# Entanglement spectrum of filled bands and its mid-gap modes

A set of filled single-particle orbitals is cut into a region $A$ and its complement $B$. The six problems below derive the entanglement spectrum of $A$, show which symmetries pin levels at its centre, and apply the result to a filled lowest Landau level.

**Conventions.** $P$ projects onto the filled orbitals, $P_A$ and $P_B=1-P_A$ project onto the two regions, and $C=P_APP_A$ acts on the single-particle space of $A$. Its eigenvalues are $\xi_n$. Logarithms are natural and entropies are in units of $k_B$. Electrons do not interact, and the state is a Slater determinant.

## Problem 1: From the projector to the density matrix

Show that the reduced density matrix of $A$ is fixed by the $\xi_n$, and find the entanglement levels and the entropy.

**Solution.** For sites $i,j$ in $A$ the two-point function is

$$\langle c_j^\dagger c_i\rangle=\sum_{\text{filled}}\varphi(i)\varphi^*(j)=C_{ij}.$$

Since $P$ is a projector, $0\le\xi_n\le1$. Let $u_n$ be the orthonormal eigenvectors of $C$ and set $a_n=\sum_i u_n^*(i)c_i$. Then $\langle a_m^\dagger a_n\rangle=\xi_n\delta_{mn}$.

Consider the product of independent modes

$$\rho_A=\prod_n\left[(1-\xi_n)(1-a_n^\dagger a_n)+\xi_n a_n^\dagger a_n\right].$$

It has the same two-point function. Wick's theorem holds for the Slater determinant and for this product, so all correlation functions within $A$ agree. Every operator on $A$ is a polynomial in $c_i$ and $c_i^\dagger$. Hence the product is the reduced density matrix.

For $0<\xi_n<1$ each factor equals $(1-\xi_n)e^{-\varepsilon_n a_n^\dagger a_n}$ with $e^{-\varepsilon_n}=\xi_n/(1-\xi_n)$. Therefore

$$\rho_A=e^{-H_E},\qquad H_E=\sum_n\varepsilon_n a_n^\dagger a_n-\ln\det(1-C),$$

$$\varepsilon_n=\ln\frac{1-\xi_n}{\xi_n},\qquad \xi_n=\frac{1}{e^{\varepsilon_n}+1}.$$

The constant in $H_E$ normalises the state. Eigenvalues 0 and 1 are the limits $\varepsilon_n\to\pm\infty$, for which the product form is used. The modes are independent, so the entropy is a sum:

$$S=\sum_n s(\xi_n),\qquad s(\xi)=-\xi\ln\xi-(1-\xi)\ln(1-\xi).$$

*Check.* Fill the orbitals $\varphi_n(j)=\sqrt{2/5}\,\sin(\pi nj/5)$, $n=1,2$, of an open four-site chain, and let $A$ be sites 1 and 2. The product form gives the probability that $A$ is empty as $\det(1-C)$. Directly, both electrons must then sit on sites 3 and 4, with probability $|\det\varphi_n(j)|^2$ taken over those sites. Both routes give 0.0500.

## Problem 2: The flattened Hamiltonian with an open boundary

Relate $C$ to a Hamiltonian on $A$. What distinguishes $\xi=1/2$?

**Solution.** Put the Fermi level at zero inside the gap. Replacing each filled energy by $-1$ and each empty one by $+1$ gives the flattened Hamiltonian $Q=1-2P$. Dropping all its matrix elements that leave $A$ gives

$$Q_A=P_AQP_A=(1-C)-C$$

on the space of $A$. This is the flattened Hamiltonian with an open boundary. Its eigenvalues follow from Problem 1:

$$1-2\xi_n=\tanh(\varepsilon_n/2).$$

A mode with $\xi=1/2$ is thus a zero mode of $Q_A$ and a level $\varepsilon=0$ of $H_E$. It lies in the middle of the gap of the flattened Hamiltonian.

The relation $P^2=P$, restricted to $A$, reads

$$P_APP_BPP_A=C(1-C).$$

The left side contains matrix elements of $P$ that cross the cut. Without such elements every $\xi_n$ would be 0 or 1, and the entropy would vanish.

The derivative of the mode entropy is $s'(\xi)=\ln[(1-\xi)/\xi]=\varepsilon$, and $s''(\xi)=-1/[\xi(1-\xi)]<0$. So $s$ has its maximum at $\xi=1/2$, where $s=\ln2$. Each mid-gap mode contributes $\ln2$ to $S$.

## Problem 3: Chiral symmetry pins modes

An infinite chain has equally many orbitals on two sublattices in each cell, hopping of finite range between the sublattices alone, and a gap at zero energy. Let $A$ be the cells $j\ge1$. How many modes at $\xi=1/2$ are protected?

**Solution.** Let $h_d$ be the block that takes sublattice 2 of cell $l$ to sublattice 1 of cell $l+d$. With $z=e^{-ik}$ and Bloch waves $e^{ikj}$,

$$H(z)=\begin{pmatrix}0&h(z)\\h^\dagger(z)&0\end{pmatrix},\qquad h(z)=\sum_d h_dz^d.$$

The gap means $\det h\ne0$ on $|z|=1$. Flattening replaces $h$ by the unitary matrix $q=h(h^\dagger h)^{-1/2}$. Let $T_q$ be the matrix with blocks $q_{j-l}$ for $j,l\ge1$. Then

$$Q_A=\begin{pmatrix}0&T_q\\T_q^\dagger&0\end{pmatrix}.$$

The chiral operator $\Gamma=\mathrm{diag}(1,-1)$ acts within cells, so it survives the cut and anticommutes with $Q_A$. Zero modes with $\Gamma=+1$ lie in the kernel of $T_q^\dagger$, those with $\Gamma=-1$ in the kernel of $T_q$. Call their numbers $n_+$ and $n_-$. Because $q$ is smooth and invertible, the Gohberg–Krein index theorem gives

$$n_+-n_-=\nu=\frac{1}{2\pi i}\oint_{|z|=1}dz\,\frac{d}{dz}\ln\det h(z).$$

The positive factor $(h^\dagger h)^{-1/2}$ does not change the winding. At least $|\nu|$ modes therefore stay at $\xi=1/2$ at this cut.

**Example.** Take one orbital per sublattice and $h=v+wz$ with $0<v<w$. The root of $h$ lies inside the unit circle, so $\nu=1$. With $r=v/w$ and $\bar z=1/z$ on the circle,

$$q=z\sqrt{\frac{1+r\bar z}{1+rz}}.$$

Write the sublattice-1 amplitudes as $u(z)=\sum_{j\ge1}u_jz^{j-1}$. The condition $T_q^\dagger u=0$ says that $\bar q\,u$ has no powers $z^0,z^1,\dots$. The choice $u=(1+rz)^{-1/2}$ gives $\bar q\,u=\bar z(1+r\bar z)^{-1/2}$, which satisfies it. The mid-gap entanglement mode is

$$u_j=\binom{-1/2}{j-1}r^{\,j-1}.$$

The zero-energy state of the unflattened open chain obeys the same condition with $\bar h=w\bar z(1+rz)$ in place of $\bar q$, so its amplitudes are $(-r)^{j-1}$. The two modes share the index but not the wave function. The series for the complete elliptic integral $K(m)$, with parameter $m=r^2$, gives $\sum_ju_j^2=\frac{2}{\pi}K(r^2)$. The end cell therefore holds the weight $\frac{\pi}{2}\big/K(r^2)$ of the entanglement mode and $1-r^2$ of the energy mode. For an assumed hopping ratio $r=$ 0.5 these are 0.932 and 0.750.

## Problem 4: Inversion pins modes

Now drop chiral symmetry. A gapped chain with hopping of finite range has $n$ filled bands and an inversion that maps each cell onto a cell. Inside the cell it acts as a matrix $J$ with $J^2=1$ and $JH(k)J=H(-k)$. The cut runs between cells. How many modes are pinned?

**Solution.** *Step 1, algebra.* Let $I$ be an inversion about the cut, with $I^2=1$, $IP=PI$ and $IP_A=P_BI$. Define on $A$

$$D=P_APIP_A=P_AIPP_A.$$

The two forms show that $D$ is Hermitian. Moving $I$ through the projectors gives

$$D^2=P_APP_BPP_A=C(1-C),$$

$$CD+DC=P_AP(P_A+P_B)PIP_A=D.$$

The second line means $DQ_A+Q_AD=0$ with $Q_A$ from Problem 2. So $D$ maps an eigenvector with $\xi$ to one with $1-\xi$, or to zero. Its trace receives contributions from $\xi=1/2$ alone. There $D^2=1/4$, so $D=\pm1/2$. With $n_\pm$ modes of either sign,

$$n_+-n_-=2\,\mathrm{tr}\,D=\mathrm{tr}(PI).$$

The last step uses that $I$ exchanges the regions, so $A$ and $B$ contribute equally to the trace.

*Step 2, a ring.* Take two halves of $M$ cells each, with $A=\{1,\dots,M\}$ and $I:j\to1-j$ modulo the length of the ring. This $I$ maps $A$ onto $B$ and leaves both cuts in place. On Bloch waves,

$$I|k,a\rangle=e^{ik}|-k,Ja\rangle.$$

In the trace $k=0$ and $k=\pi$ survive, with factors $+1$ and $-1$. Let $n_{\rm odd}(k)$ count filled states with $J=-1$. Then

$$\mathrm{tr}(PI)=[n-2n_{\rm odd}(0)]-[n-2n_{\rm odd}(\pi)]=2[n_{\rm odd}(\pi)-n_{\rm odd}(0)].$$

*Step 3, one cut.* The trace is a sum over cells, $2\,\mathrm{tr}\,D=2\sum_{j\in A}\mathrm{tr}(P_{j,1-j}J)$. Translation and inversion symmetry make the terms $j$ and $M+1-j$ equal, so each end of $A$ supplies half. The gap and the finite range make $P_{jl}$ decay exponentially with distance. As $M\to\infty$ the terms at one end become those of an infinite chain with a single cut, to which Step 1 applies as well. Each cut thus carries at least

$$|n_{\rm odd}(0)-n_{\rm odd}(\pi)|$$

modes at $\xi=1/2$.

**Example.** The chain of Problem 3 has $J=\sigma_x$. At $k=0$, $h=v+w>0$ and the filled state is odd. At $k=\pi$, $h=v-w<0$ and it is even. The count is 1 per cut, equal to $|\nu|$.

A ring of four cells can be done by hand. With $\gamma=\sqrt{1+r^2}$, the Fourier coefficients of $q$ are

$$q_0=\frac{r}{2\gamma},\qquad q_{\pm1}=\frac12\left(1\pm\frac{1}{\gamma}\right).$$

For $A$ of two cells,

$$\det T_q=q_0^2-q_1q_{-1}=\frac{r^2}{4\gamma^2}-\frac14\left(1-\frac{1}{\gamma^2}\right)=0.$$

So $T_q$ and $T_q^\dagger$ each have a zero mode, and two modes sit at $\xi=1/2$ on this finite ring. For $A$ of one cell no inversion exchanges $A$ and $B$. Then $T_q=q_0$ and $\xi=\frac12(1\pm q_0)$, which at the assumed ratio is 0.612 and 0.388. The pinning on a finite ring rests on an equal division.

## Problem 5: Cutting a filled lowest Landau level

Spin-polarised electrons of charge $-e$ and mass $m$ fill the lowest Landau level on a cylinder of circumference $L$ along $y$, infinite along $x$. The field has magnitude $B$ and is described by $\mathbf A=(0,-Bx,0)$. Find the entanglement spectrum for $A=\{x>0\}$, and for a cut in orbital space.

**Solution.** With $\ell=\sqrt{\hbar/(eB)}$ the Hamiltonian is

$$H=\frac{m}{2}\left(v_x^2+v_y^2\right),\qquad v_x=\frac{p_x}{m},\qquad v_y=\frac{1}{m}\left(p_y-\frac{\hbar x}{\ell^2}\right).$$

Let the boundary condition be $\psi(y+L)=e^{2\pi i\phi}\psi(y)$. The lowest level consists of

$$\psi_k=\frac{e^{iky}}{\sqrt L\,(\pi\ell^2)^{1/4}}\,e^{-(x-k\ell^2)^2/2\ell^2},\qquad k=\frac{2\pi}{L}(m_y+\phi),$$

with integer $m_y$.

**Real-space cut.** The operators $P_APP_A$ and $PP_AP$ have the same non-zero eigenvalues, since they are $XX^\dagger$ and $X^\dagger X$ with $X=P_AP$. The second is the matrix of overlaps $\langle\psi_k|P_A|\psi_{k'}\rangle$. The integral over $y$ makes it diagonal, and

$$\xi_k=\int_0^\infty\frac{dx}{\sqrt\pi\,\ell}\,e^{-(x-k\ell^2)^2/\ell^2}=\frac12\,\mathrm{erfc}(-k\ell).$$

The entanglement levels are

$$\varepsilon_k=\ln\frac{\mathrm{erfc}(k\ell)}{\mathrm{erfc}(-k\ell)}=-\frac{4}{\sqrt\pi}\,k\ell+O\big((k\ell)^3\big).$$

The expansion has odd powers alone because $k\to-k$ exchanges numerator and denominator. The spectrum is one branch that crosses $\varepsilon=0$ at $k=0$, with a single sign of velocity.

**Orbital cut.** Let $A$ instead be the span of the $\psi_k$ with $k>0$. Then $P_A$ commutes with $P$, each filled orbital lies wholly in $A$ or in $B$, and $\xi_k$ is 1 or 0. The entropy is zero. The erfc spectrum belongs to the cut in $x$.

## Problem 6: The pinned Landau-level mode and its entropy

Which mode of the real-space cut is pinned, what happens when $\phi$ changes, and how much entropy does the mode carry? Use $B=$ 9 T and $L=$ 100 nm.

**Solution.** *Pinning.* The rotation $R:(x,y)\to(-x,-y)$ leaves $H$ unchanged, exchanges $A$ and $B$, and gives $R\psi_k=\psi_{-k}$. It reverses the twist, so it is a symmetry for $\phi=0$ and $\phi=1/2$. Step 1 of Problem 4 applies with $I=R$ in each sector of momenta $\pm k$, where $P$ has finite rank:

- For $k\ne0$, $R$ swaps two filled orbitals, and $\mathrm{tr}(PR)=0$.
- For $k=0$, one orbital is mapped onto itself, and $\mathrm{tr}(PR)=1$.

At $\phi=0$ one mode is pinned at $\xi=1/2$. At $\phi=1/2$ there is no orbital with $k=0$, and no mode is pinned. This agrees with $\xi_k+\xi_{-k}=1$ from the erfc formula.

*Flow.* The derivative $d\xi_k/dk=(\ell/\sqrt\pi)e^{-k^2\ell^2}$ is positive. Raising $\phi$ by 1 moves each level to its neighbour, so one level passes upward through $1/2$. The mean number of electrons in $A$ changes by the telescoping sum

$$\sum_{m_y}\left[\xi_{k+2\pi/L}-\xi_k\right]=\xi_\infty-\xi_{-\infty}=1.$$

One electron is pumped across the cut per cycle. Since $\xi_k$ increases with $k$, it equals $1/2$ at $k=0$ alone, so the crossing occurs at integer $\phi$, where $R$ pins the mode.

*Levels.* The field gives $\ell=$ 8.55 nm and $L/\ell=$ 11.7. At $\phi=0$ the levels with $m_y\ge0$ are:

| $m_y$ | $k\ell$ | $\xi_k$ | $\varepsilon_k$ | $s(\xi_k)$ |
|---|---|---|---|---|
| 0 | 0 | 1/2 | 0 | 0.693 |
| 1 | 0.537 | 0.776 | −1.24 | 0.531 |
| 2 | 1.07 | 0.936 | −2.68 | 0.239 |
| 3 | 1.61 | 0.989 | −4.47 | 0.0620 |

Negative $m_y$ give $1-\xi_k$, $-\varepsilon_k$ and the same entropy.

*Entropy.* Write $\sigma(t)=s\big(\tfrac12\mathrm{erfc}(-t)\big)$ with $t=k\ell$. Poisson summation turns the sum over levels into

$$S_\phi=\frac{L}{2\pi\ell}\sum_{p=-\infty}^{\infty}e^{2\pi ip\phi}\int_{-\infty}^{\infty}dt\,\sigma(t)\,e^{-ipLt/\ell}.$$

The function $\sigma$ is smooth and it and its derivatives are integrable. The terms with $p\ne0$ therefore vanish faster than any power of $\ell/L$ as $L/\ell\to\infty$. The term $p=0$ is the area law

$$S\to a\,\frac{L}{\ell},\qquad a=\frac{1}{2\pi}\int_{-\infty}^{\infty}dt\,\sigma(t)=\;$$ 0.2033,

with no constant added to it. For the given cylinder:

| Quantity | Value |
|---|---|
| $S_\phi$ at $\phi=0$, summed over levels | 2.37715 |
| $S_\phi$ at $\phi=1/2$, summed over levels | 2.37715 |
| $aL/\ell$ | 2.37715 |

The pinned mode supplies $\ln2$, a fraction 0.292 of the entropy at $\phi=0$. At $\phi=1/2$ it is absent, and the other levels have shifted so that the sum is the same at the printed precision. The $\ln2$ is the share of one mode within the area law, not a term on top of it.

The plot below shows the sums over levels at $\phi=0$ and $\phi=1/2$ against $L/\ell$, together with the area law. On a thin cylinder the entropy is $\ln2$ from the pinned mode alone at $\phi=0$ and nearly zero at $\phi=1/2$. As $L/\ell$ grows, both sums merge with the area-law line, which passes through the origin.

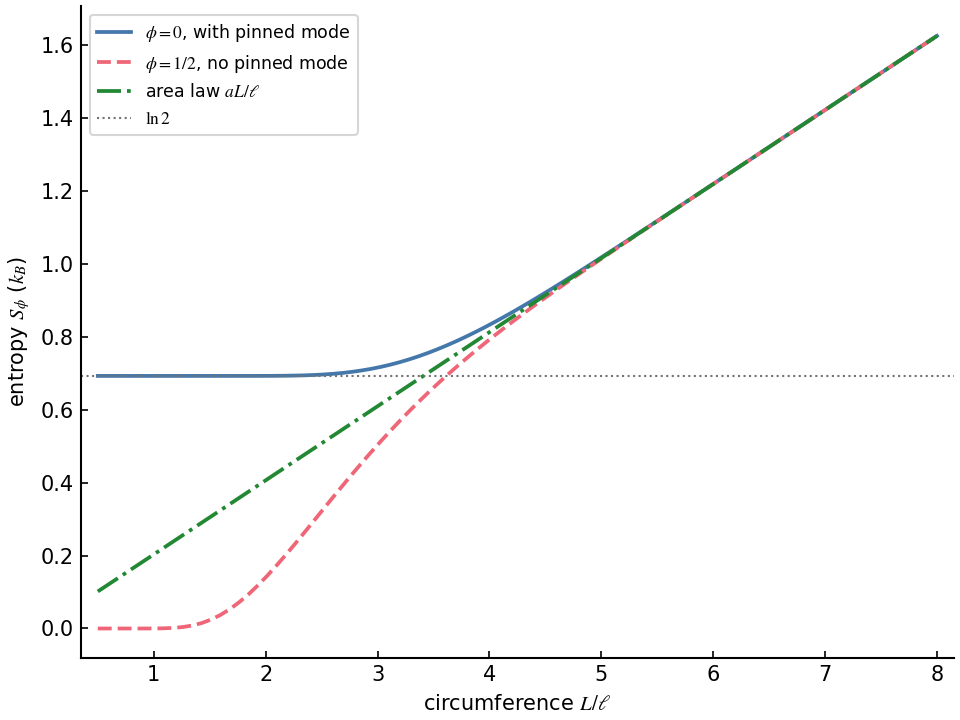

*Number fluctuations.* Independent modes give the variance $\sum_k\xi_k(1-\xi_k)$ of the electron number in $A$. For $L/\ell\to\infty$ the sum becomes an integral, and two integrations by parts yield

$$\frac{\mathrm{Var}\,N_A}{L}\to\frac{1}{2\pi\ell}\int_{-\infty}^{\infty}dt\,\frac{1-\mathrm{erf}^2t}{4}=\frac{1}{(2\pi)^{3/2}\,\ell}.$$

Here the pinned mode contributes $1/4$, the largest value that a single mode can have.